# Solution key: oscillation periods of interlayer exchange coupling

**Question.** Two ferromagnets are separated by $N$ atomic layers of a non-magnetic metal, with layer spacing $d$ and thickness $D=Nd$.

1. Derive by two methods the periods with which the coupling oscillates in $N$.
2. Evaluate them for an fcc (111) spacer with (i) a free-electron sphere and (ii) a model band with Fermi-surface necks. Compare (ii) with a given target of 4.5 monolayers.

**Conventions.** The growth axis is $\perp$, and $\mathbf k_\parallel$ is the conserved in-plane wavevector. The temperature is zero and $E_F$ is fixed. At each $\mathbf k_\parallel$ the Fermi surface is crossed at no more than two points, $k_-$ and $k_+$, modulo $2\pi/d$ in a crystal. The states between them are occupied. The caliper is $q(\mathbf k_\parallel)=k_+-k_->0$, and $v_\pm=|\partial\varepsilon/\partial k_\perp|$ at its ends. A period $\Lambda$ is that of the slowest sinusoid through the values at integer $N$.

**Result to be shown.** Each caliper $q_*$ that is stationary in $\mathbf k_\parallel$ gives

$$\frac1\Lambda=\left|\frac{q_*}{2\pi}-\frac nd\right|,$$

where the integer $n$ makes the right side smallest. For free electrons $q_*=2k_F$, so $1/\Lambda=|k_F/\pi-n/d|$.

## Derivation A: counting quantum-well levels

**Magnetic step.** Let one spin species be totally reflected by a ferromagnet magnetised parallel to it, and let the other species see that ferromagnet as a continuation of the spacer. With parallel magnetisations, one species is confined on both sides and the other is not confined. With antiparallel magnetisations, each species meets one reflecting wall and a half-space of uniform metal, so its energy has no part oscillating with $D$. The oscillating coupling is therefore the oscillating energy of one confined species.

**Counting step.** A confined wave must close on itself after a round trip:

$$qD+\varphi=2\pi m,$$

where $\varphi$ is the smooth sum of the reflection phases. Up to a constant integer, the number of levels below $\varepsilon$ is $\lfloor X\rfloor$ with $X=(qD+\varphi)/2\pi$. Its Fourier series is

$$\lfloor X\rfloor=X-\frac12+\sum_{m\ge1}\frac{\sin 2\pi mX}{\pi m}.$$

The grand potential is $\Omega=-\int^{E_F}\lfloor X\rfloor\,d\varepsilon$. The terms $m\ge2$ are harmonics with wavevector $mq$. The fundamental is $m=1$.

**Energy integral.** Integration by parts at the upper limit gives, to leading order in $1/D$,

$$-\frac1\pi\int^{E_F}\sin(qD+\varphi)\,d\varepsilon\;\to\;\frac{\cos(qD+\varphi)}{\pi D\,\partial q/\partial\varepsilon},\qquad \frac{\partial q}{\partial\varepsilon}=\frac1{v_+}+\frac1{v_-}.$$

At a band edge $q$ equals $0$ or $2\pi/d$, so $qNd$ is a multiple of $2\pi$ and the edge adds no oscillation in $N$.

**Integral over $\mathbf k_\parallel$.** For large $D$ the contributions cancel except where $\nabla_\parallel q=0$. Let $H$ be the matrix of second derivatives of $q$ there, with $\det H\ne0$, and let $\sigma$ be the number of its positive eigenvalues minus the number of negative ones. Stationary phase gives

$$\int d^2k_\parallel\,e^{iqD}\to\frac{2\pi}{D\sqrt{|\det H|}}\,e^{i(q_*D+\sigma\pi/4)}.$$

Dividing by $(2\pi)^2$ gives the energy per area,

$$\frac{\Omega_{\rm osc}}{\text{area}}=\sum_*\frac{\cos(q_*D+\varphi+\sigma\pi/4)}{2\pi^2D^2\,(\partial q/\partial\varepsilon)\sqrt{|\det H|}}.$$

As a function of continuous $D$, each term has period $2\pi/q_*$.

**Free electrons.** Here $q=2\sqrt{k_F^2-k_\parallel^2}$. It is stationary at $k_\parallel=0$, where $q_*=2k_F$, $\sqrt{|\det H|}=2/k_F$ and $\sigma=-2$. With hard walls, $\varphi=0$ up to a multiple of $2\pi$, and

$$\frac{\Omega_{\rm osc}}{\text{area}}=\frac{\hbar^2k_F^2}{8\pi^2m_e}\,\frac{\sin 2k_FD}{D^2}.$$

**Aliasing.** Since $D=Nd$ with integer $N$,

$$e^{iq_*Nd}=e^{i(q_*-2\pi n/d)Nd}.$$

The slowest equivalent wave has $|q_*-2\pi n/d|\le\pi/d$. Its period is the stated $\Lambda$, and $\Lambda\ge2d$.

## Derivation B: singularities of the susceptibility

**Magnetic step.** Let each ferromagnet act on the spacer electrons as a weak spin-dependent potential $\pm v s_j$ on one plane, with $s_j=\pm1$ and the sign set by the electron spin. In second order the cross term, summed over both spins, is $-2v^2s_0s_N\chi(D)$, with

$$\chi(D)=\int\frac{dQ}{2\pi}\,\bar\chi(Q)\,e^{iQD}.$$

Here $\bar\chi(Q)$ is the one-spin static susceptibility integrated over $\mathbf k_\parallel$. The large-$D$ oscillations come from the points where $\bar\chi$ is not smooth.

**Fixed $\mathbf k_\parallel$.** The susceptibility is

$$\chi(Q)=\int\frac{dk}{2\pi}\,\frac{f(k)-f(k+Q)}{\varepsilon(k+Q)-\varepsilon(k)}.$$

Put $Q=q+\delta$ and $k=k_-+p$, and linearise the band at both ends. An occupied state at $k$ and an empty one at $k+Q$ require $p>0$ and $p+\delta>0$. The denominator is then $(v_++v_-)p+v_+\delta$, and the integral over $p$ contains $-\ln|\delta|/(v_++v_-)$. The reverse case, empty at $k$ and occupied at $k+Q$, contributes the same. Hence

$$\chi(Q)\simeq-\frac{\ln|Q-q(\mathbf k_\parallel)|}{\pi(v_++v_-)}.$$

**Integration over $\mathbf k_\parallel$.** Where $\nabla_\parallel q\ne0$, $q$ itself can serve as an integration variable. The logarithm is then integrated against a smooth weight, and the result is smooth in $Q$. Singularities survive at stationary calipers. With $\delta=Q-q_*$:

- *Extremum.* The weight of $q$ has a step at $q_*$. Integrating the logarithm from the step leaves a term proportional to $\delta\ln|\delta|$.
- *Saddle.* The weight contains $-\ln|q-q_*|$. The derivative of the integrated logarithm then involves, for $\delta>0$,
$$\mathrm P\!\!\int_{-\infty}^{\infty}\frac{\ln|x|}{\delta-x}\,dx=\int_0^\infty\frac{2\ln y}{1-y^2}\,dy=-\frac{\pi^2}{2},$$
with the opposite sign for $\delta<0$. This jump in slope is a cusp proportional to $|\delta|$.

The Fourier transforms of $\delta\ln|\delta|$ and $|\delta|$ both fall as $1/D^2$. Shifting the singularity to $\pm q_*$ multiplies them by $e^{\pm iq_*D}$, so the wavevector of the oscillation is $q_*$.

**Free electrons.** At fixed $\mathbf k_\parallel$, with $k_0=\sqrt{k_F^2-k_\parallel^2}$, the integral gives

$$\chi(Q)=\frac{m_e}{\pi\hbar^2Q}\ln\left|\frac{Q+2k_0}{Q-2k_0}\right|.$$

With $x=Q/2k_F$ and $u=k_0/k_F$, integration over the disc gives

$$\bar\chi\propto\frac1x\int_0^1u\ln\left|\frac{x+u}{x-u}\right|du=1+\frac{1-x^2}{2x}\ln\left|\frac{1+x}{1-x}\right|.$$

For $Q>0$ the singular point is $x=1$, so $q_*=2k_F$.

**Aliasing.** At $D=Nd$ the factor $e^{iQNd}$ is the same in every interval of length $2\pi/d$. The integral over all $Q$ becomes

$$\chi(Nd)=\int_{-\pi/d}^{\pi/d}\frac{dQ}{2\pi}\,e^{iQNd}\sum_n\bar\chi\!\left(Q+\frac{2\pi n}{d}\right).$$

The folded function is singular at $\pm(q_*-2\pi n/d)$ inside this interval, which is the stated result. For a crystal band with one orbital per layer, $\bar\chi$ already has period $2\pi/d$, and the integral over one interval replaces the sum.

## Evaluation for fcc (111)

**(i) Sphere.** Let $a$ be the cubic lattice constant, so $d=a/\sqrt3$. With an assumed 1 electron per atom, $k_F=(12\pi^2)^{1/3}/a$ and

$$\frac{k_Fd}{\pi}=\frac{(12\pi^2)^{1/3}}{\pi\sqrt3}.$$

This equals 0.903, and the nearest integer is $n=1$. The unfolded period $\pi/k_F$ is 1.11 monolayers, and the folded one is 10.3 monolayers.

In general, if $k_Fd/\pi>1/2$, then $|k_Fd/\pi-n|\le1/2<k_Fd/\pi$, so $\Lambda>\pi/k_F$. If $k_Fd/\pi\le1/2$, then $n=0$ serves and $\Lambda=\pi/k_F$.

**(ii) Necked model.** Take one $s$ orbital per atom with nearest-neighbour hopping $-t$, $t>0$:

$$\varepsilon=-4t(c_xc_y+c_yc_z+c_zc_x),\qquad c_i=\cos(k_ia/2),\qquad E_F=4t\eta,$$

with an assumed $\eta=$ 0.12. At the zone-face centre $L=(\pi/a)(1,1,1)$, $\varepsilon=0$. To second order $\varepsilon$ falls along $\Gamma L$ and rises across it, so for small $\eta>0$ the Fermi surface near $L$ is an open neck.

Let $\theta_1,\theta_2,\theta_3$, with $\theta_1+\theta_2+\theta_3=0$, be the phases $\mathbf k_\parallel\cdot\mathbf a_i$ along the three in-plane bond directions. Let $g\ge0$ be the modulus of the sum of the phase factors to the three neighbours in the next layer. Then

$$g^2=3+2\sum_i\cos\theta_i,\qquad \varepsilon=t(3-g^2)-2tg\cos\kappa,$$

where $\kappa$ is $k_\perp d$ plus a phase set by $\mathbf k_\parallel$. That phase cancels in the caliper, so

$$\cos\frac{qd}2=\frac{3-4\eta-g^2}{2g}.$$

For $\eta<3/4$ the right side decreases steadily with $g$. For $g>0$, $q$ is therefore stationary exactly where $g$ is. The condition is $\sin\theta_1=\sin\theta_2=\sin\theta_3$, with three kinds of solution:

- $g=3$, all $\theta_i=0$: the right side is $-1-2\eta/3<-1$, so there is no caliper. The growth axis runs through a neck.
- $g=0$, all $\theta_i=2\pi/3$ or all $-2\pi/3$: the right side diverges as this point is approached, so there is no caliper nearby.
- $g=1$, two $\theta_i=\pi$ and one $0$: the right side is $1-2\eta$, so a caliper exists.

With $\theta_1=\pi+\alpha$ and $\theta_2=\pi+\beta$, expansion about the third point gives

$$qd=q_*d-2\sqrt{\frac{1-\eta}{\eta}}\;\alpha\beta+\dots,$$

a saddle with $\det H\ne0$. Here $\varepsilon=4t\sin^2(\kappa/2)$, and $\kappa=0$ is the centre of an inclined neck. The chord across that neck gives

$$q_*d=2\arccos(1-2\eta)=4\arcsin\sqrt\eta,\qquad\frac{\Lambda}{d}=\frac{\pi}{2\arcsin\sqrt\eta}\quad\left(\eta\le\tfrac12\right).$$

Both derivations can be followed explicitly at this $\mathbf k_\parallel$:

- **A.** A chain of $N$ layers with hard ends has levels $\kappa=\pi m/(N+1)$, so $\varphi=qd$.
- **B.** With $\kappa_0=q_*d/2$ and dimensionless $Q$ (in units of $1/d$),
$$\chi(Q)=\frac{1}{4\pi t\sin(Q/2)}\ln\left|\frac{\sin(Q/2)+\sin\kappa_0}{\sin(Q/2)-\sin\kappa_0}\right|,$$
which is singular at $Q=\pm2\kappa_0$ modulo $2\pi$.

| Fermi surface | $q_*d/2\pi$ | $n$ | $\Lambda/d$ |
|---|---|---|---|
| Free-electron sphere | 0.903 | 1 | 10.3 |
| Necked model | 0.225 | 0 | 4.44 |

The model's neck period is within a tenth of a monolayer of the target. The chord across the empty states, $2\pi/d-q_*$, folds with $n=1$ to the same period.

The neck period falls steadily as $\eta$ increases, most steeply where $\eta$ is small. The figure shows $\Lambda/d$ of the necked model against $\eta=E_F/4t$, up to $\eta=1/2$, with the target and the assumed $\eta$ marked. The curve meets the target of 4.5 monolayers at $\eta=$ 0.117, slightly below the assumed 0.12.

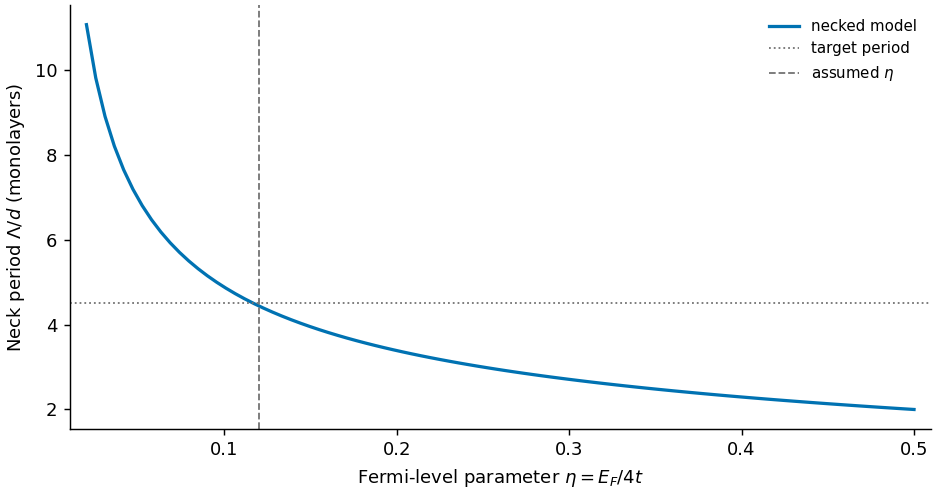

## What each route assumes

**Common to both:** flat interfaces that conserve $\mathbf k_\parallel$, zero temperature, independent electrons, one caliper per $\mathbf k_\parallel$, isolated stationary points with $\det H\ne0$, large $D$, and whole numbers of layers.

**Route A:** total reflection of one spin species, free passage of the other, and reflection phases that vary smoothly with energy and $\mathbf k_\parallel$. The exchange potential need not be weak.

**Route B:** an exchange potential weak enough for second order, acting on one plane at each side. No reflection phase or quantised level is needed.